Two electrons on two sites, the Hubbard dimer solved exactly, with hopping $t = 0.5$ eV. Neutrons can measure the orange curve, singlet to triplet. Light measures the pink one, singlet to the odd charge-transfer state.

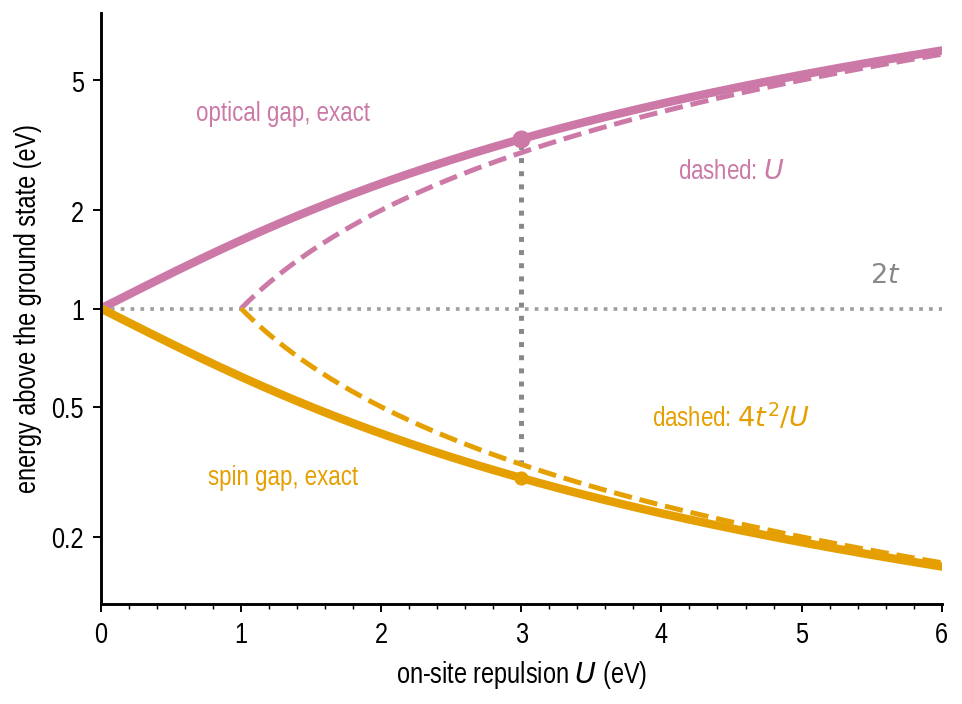

Fold the picture along the horizontal dotted line. Pink lands on orange, all the way across. The energy axis is logarithmic, so this mirror is a statement about a product:

$$E_{\text{spin}}\,E_{\text{opt}} = (2t)^2 .$$

Try it at $U = 2$ eV. Pink reads about 2.4 eV, and $1\ \text{eV}^2/2.4\ \text{eV}$ is about 0.42 eV. Check the solid orange curve below it.

Now look at the dashed orange line, the superexchange formula $4t^2/U$. It runs above the exact spin gap. Put the measured optical gap in place of the bare $U$, and the formula becomes exact here, at any repulsion.

Why? Hopping leaves the triplet at zero and the odd charge-transfer state at $U$. It couples two even singlets, also at zero and $U$, by $2t$. The lower drops to $-E_{\text{spin}}$, and its secular equation is

$$E_{\text{spin}}\,(U + E_{\text{spin}}) = (2t)^2 .$$

The bracket is the optical gap.

Take the two dots, then. Subtract their energies for $U$; multiply them and take the root for $2t$. A neutron peak and an absorption peak fix both parameters, provided the material really consists of isolated, symmetric dimers with only on-site repulsion.